# The linear magnetoelectric tensor from two three-level ions

## Symmetry

I work in SI units with the static, isothermal response of a clamped insulator, and I identify the fields acting on the ions with the macroscopic fields. The quadratic part of the free energy density is

$$f_2=-\tfrac12\varepsilon_0\chi^e_{ij}E_iE_j-\alpha_{ij}E_iH_j-\tfrac12\mu_0\chi^m_{ij}H_iH_j .$$

With $P_i=-\partial f/\partial E_i$ and $\mu_0M_j=-\partial f/\partial H_j$, a magnetic field induces $P_i=\alpha_{ij}H_j$, and $\alpha$ has the unit s/m.

I write a point operation as $R=tQ$, with $Q$ a proper rotation and $t=\det R$. I set $\theta=-1$ if it includes time reversal (a prime) and $\theta=1$ otherwise. Since $\mathbf E$ is polar and time-even while $\mathbf H$ is axial and time-odd, invariance requires

$$\alpha=s\,Q\alpha Q^{T},\qquad s=t\theta .$$

Inversion $\bar1$ and time reversal $1'$ each reverse $\alpha$, so a group containing either has $\alpha=0$. Their product $\bar1'$ imposes no condition.

In the remaining magnetic point groups, the $Q$ form one of the 11 crystallographic rotation groups $G$, and $s$ is a character of $G$ with values $\pm1$. A group containing $\bar1'$ is fixed by $s$. A group without it is fixed by a pair $(s,t)$ of such characters. If $G$ has $k$ of them, this gives $k+k^2$ groups, before identifying those that differ by a relabelling of axes. Relabelling leaves $2+5$ groups for 222, and $3+10$ each for 422 and 622.

The number of independent components of $\alpha$ is

$$\nu=\frac1{|G|}\sum_{Q}s(Q)\,(\operatorname{tr}Q)^2 .$$

Evaluating it for each character, I find zero in three cases. For $G=6$ with $s(C_6)=-1$ the sum is $9-4+0-1+0-4$. For 622 with the same sign, the transverse twofold axes add $3-3$. For 432 with $s(C_4)=-1$ the sum over classes is $9+0+3-6-6$.

| $G$ | $k$ | groups for each $G$ | of these, with $\nu=0$ |
|---|---|---|---|
| 1, 3, 23 | 1 | 2 | 0 |
| 2, 4, 32 | 2 | 6 | 0 |
| 6, 432 | 2 | 6 | 3 |
| 222 | 4 | 7 | 0 |
| 422 | 4 | 13 | 0 |
| 622 | 4 | 13 | 5 |

Of 69 candidates, 11 drop out, and the effect survives in 58 groups.

The group $\bar3'm'$ is generated by $C_{3z}$, $C_{2x}$ and $\bar1'$. The threefold axis leaves $\alpha_{xx}=\alpha_{yy}$, $\alpha_{xy}=-\alpha_{yx}$ and $\alpha_{zz}$. The twofold axis removes the antisymmetric pair, so

$$\alpha=\operatorname{diag}(a_\perp,a_\perp,a_\parallel).\tag{1}$$

## The bound

I take a volume $V$ in thermal equilibrium with a Hamiltonian linear in the fields, $\mathcal H=\mathcal H_0-\mathbf E\cdot\mathbf p-\mu_0\mathbf H\cdot\mathbf m$. Let $U_k$ and $w_k$ be the levels and Boltzmann probabilities of $\mathcal H_0$, and let $\delta A=A-\langle A\rangle$. Second-order thermodynamic perturbation theory expresses the response through

$$(A,B)=\sum_{k,l}\frac{w_k-w_l}{U_l-U_k}\,\delta A_{kl}\,\delta B_{lk},\tag{2}$$

where the fraction means $w_k/k_BT$ for equal energies:

$$\varepsilon_0\chi^e_{ij}=\frac{(p_i,p_j)}V,\qquad \alpha_{ij}=\frac{\mu_0(p_i,m_j)}V,\qquad \chi^m_{ij}=\frac{\mu_0(m_i,m_j)}V .$$

Every weight in (2) is positive at $T>0$, so (2) is a scalar product on Hermitian fluctuations. The Cauchy–Schwarz inequality gives, with no sum over indices,

$$\alpha_{ij}^2\le\varepsilon_0\mu_0\,\chi^e_{ii}\,\chi^m_{jj},\tag{3}$$

with equality when $\delta p_i$ and $\delta m_j$ are proportional. A diamagnetic term in $\mathcal H$, quadratic in $\mathbf H$, adds $\chi^{\rm dia}$ to $\chi^m$ and leaves $\alpha$ unchanged. In that case (3) holds with $\chi^m-\chi^{\rm dia}$ in place of $\chi^m$.

## The model

I model an antiferromagnetic memory oxide by two ions per cell, labelled $\eta=\pm1$, which lie on the $z$ axis and are exchanged by inversion. The time-even operators of a spin 1/2 are constants, so spin 1 is the smallest that gives a single ion a spin-dependent electric dipole. With dimensionless spin operators, $\mu=g\mu_B$ and $\{A,B\}=AB+BA$, each ion has

$$\mathcal H_0=-\eta bS_z,\qquad \mathbf m=\mu\mathbf S,$$

$$p_z=\eta d_\parallel\left(S_z^2-\tfrac23\right),\qquad p_{x,y}=\eta d_\perp\{S_{x,y},S_z\}.$$

Here $\mathbf S$ is counted along the moment, and $b$ is a staggered exchange energy.

Inversion flips $\eta$ and time reversal flips $\mathbf S$. Each therefore reverses the exchange term, and $\bar1'$ preserves it. The rotation $C_{2x}$ flips $\eta$, $S_y$ and $S_z$, which also preserves it, as do rotations about $z$. Under all these operations $\mathbf p$ transforms as a time-even polar vector. The model's symmetry thus contains $\bar3'm'$, and (1) applies.

The levels are $-b$, $0$ and $b$. With $x=b/k_BT$ and $Z=1+2\cosh x$,

$$n=\langle\eta S_z\rangle=\frac{2\sinh x}{Z},\qquad q=\langle S_z^2\rangle=\frac{2\cosh x}{Z}.$$

The Néel vector is $n\hat{\mathbf z}$. I close the model with a mean field that couples to this component alone, $b=\lambda n$ with $\lambda>0$. Since $n=\tfrac23x(1-x^2/6+\dots)$, the Néel point is $k_BT_N=2\lambda/3$, and below it

$$\frac T{T_N}=\frac{3n}{2x}.\tag{4}$$

The roots $\pm x$ are the two domains. The operation $\bar1'$ reverses both fields and preserves $b$, so $b$ has no shift linear in the fields. For $T<T_N$ I can therefore compute the linear response at fixed $b$.

## Solution

Along $z$ both dipoles commute with $\mathcal H_0$, and (2) is a covariance divided by $k_BT$. Using $S_z^3=S_z$, I get for $N$ ions per volume

$$\varepsilon_0\chi^e_\parallel=\frac{Nd_\parallel^2\,q(1-q)}{k_BT},\qquad \chi^m_\parallel=\frac{\mu_0N\mu^2(q-n^2)}{k_BT},\qquad a_\parallel=\frac{\mu_0N\mu d_\parallel\,n(1-q)}{k_BT}.$$

The $\eta$ in $p_z$ cancels the $\eta$ in $\langle S_z\rangle=\eta n$, so the two ions add.

Across the axis, I label states by $S_z$ and take $\eta=1$. The operator $S_x$ has the element $1/\sqrt2$ on both transitions, $1\leftrightarrow0$ and $0\leftrightarrow-1$, while $\{S_x,S_z\}$ has $+1/\sqrt2$ and $-1/\sqrt2$. The product (2) of either operator with itself is $(w_1-w_{-1})/b=n/b$. The mixed product is $(w_1-2w_0+w_{-1})/b=(3q-2)/b$. On the other ion both the exchange term and $p_x$ change sign, so it contributes equally:

$$\varepsilon_0\chi^e_\perp=\frac{Nd_\perp^2\,n}{b},\qquad \chi^m_\perp=\frac{\mu_0N\mu^2\,n}{b},\qquad a_\perp=\frac{\mu_0N\mu d_\perp(3q-2)}{b}.$$

Because $n$ is odd in $b$ and $q$ is even, both $a_\parallel$ and $a_\perp$ reverse with the Néel vector, while the four susceptibilities stay the same.

To test (3), I form $r=a^2/(\varepsilon_0\mu_0\chi^e\chi^m)$ for each direction. The density and the coupling constants cancel:

$$r_\parallel=\frac{\sinh^2x}{\cosh x\,(\cosh x+2)}=1-\frac{2\cosh x+1}{\cosh x\,(\cosh x+2)},\qquad r_\perp=\tanh^2\frac x2 .$$

Both are below 1 for every finite $x$, as (3) requires.

Near the Néel point, with $\tau=1-T/T_N$, equation (4) gives $x^2\simeq6\tau$. To leading order,

$$a_\parallel\simeq\frac{2\mu_0N\mu d_\parallel}{9k_BT_N}\,x,\qquad a_\perp\simeq\frac{\mu_0N\mu d_\perp}{3k_BT_N}\,x,\qquad r_\parallel\simeq2\tau,\qquad r_\perp\simeq\tfrac32\tau .$$

The tensor vanishes as $\sqrt\tau$ while the susceptibilities stay finite, so the ratios go to zero at $T_N$.

As $T\to0$, both ratios tend to 1. The two lowest levels of each ion then dominate (2), and within that pair $\delta p_i$ and $\delta m_i$ are proportional, which is the equality condition of (3). In this limit $a_\parallel\to0$ and, for $b>0$, $a_\perp\to\mu_0N\mu d_\perp/\lambda$.

## Numbers

I assume the model parameters $T_N$ = 300 K, $N$ = 4 × 10²⁸ m⁻³, $g$ = 2, $d_\parallel/e$ = 0.5 pm and $d_\perp/e$ = 0.2 pm, with $e$ the elementary charge. Solving (4) for the domain $b>0$ gives:

| $T$ (K) | $x$ | $a_\parallel$ (ps/m) | $a_\perp$ (ps/m) | $r_\parallel$ | $r_\perp$ |
|---|---|---|---|---|---|
| 297 | 0.247 | 0.968 | 0.590 | 0.0199 | 0.0150 |
| 270 | 0.830 | 2.68 | 1.89 | 0.188 | 0.154 |
| 210 | 1.71 | 3.07 | 3.33 | 0.515 | 0.480 |
| 90 | 4.96 | 0.414 | 4.74 | 0.973 | 0.972 |

For the first row, the leading-order forms give $r_\parallel\simeq$ 0.0200 and $r_\perp\simeq$ 0.0150. The zero-temperature limit of $a_\perp$ is 4.81 ps/m.

A maximum in $a_\parallel$ separates its $\sqrt\tau$ rise below $T_N$ from its decay at low temperature, where the fluctuations of $S_z$ freeze out. The plot shows both coefficients against $T$ for the domain $b>0$, with $T_N$ = 300 K, $d_\parallel/e$ = 0.5 pm, $d_\perp/e$ = 0.2 pm and the other parameters as above. On cooling, $a_\perp$ starts out smaller but keeps growing, crosses $a_\parallel$ and levels off at $\mu_0N\mu d_\perp/\lambda$.

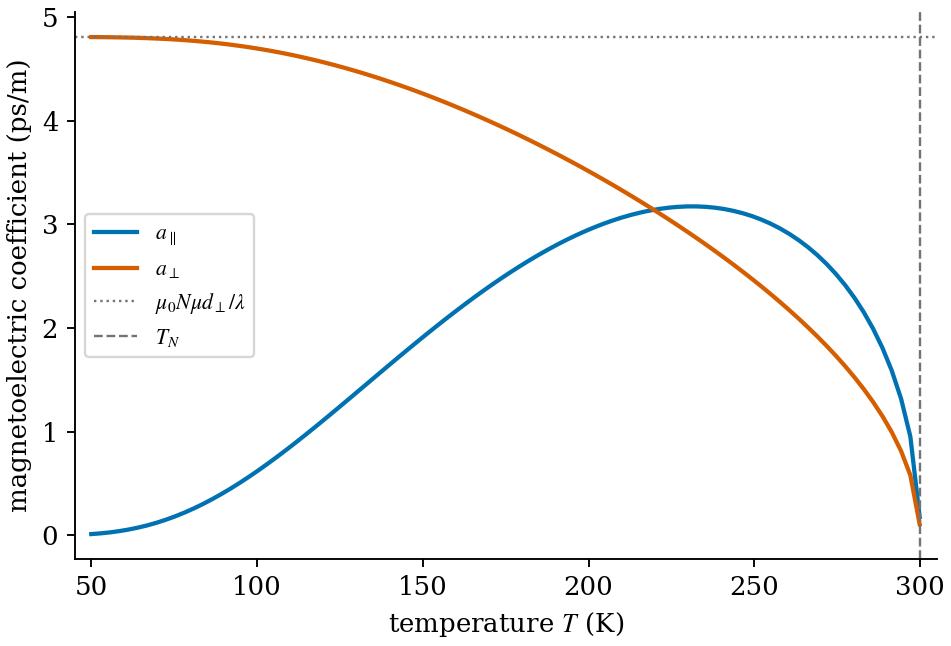

At 270 K the model has $\chi^e_\parallel$ = 0.00153 and $\chi^m_\parallel$ = 0.00224. The bound (3) on $|a_\parallel|$ is then 6.17 ps/m, against the value 2.68 ps/m. An independent polarizable background, with an assumed susceptibility of 10, adds to $\chi^e$ and leaves $\alpha$ unchanged. It raises the bound to 500 ps/m.

Without that background the model comes arbitrarily close to equality as $T\to0$. Under the premises of (3), its right-hand side therefore cannot be multiplied by any constant smaller than 1.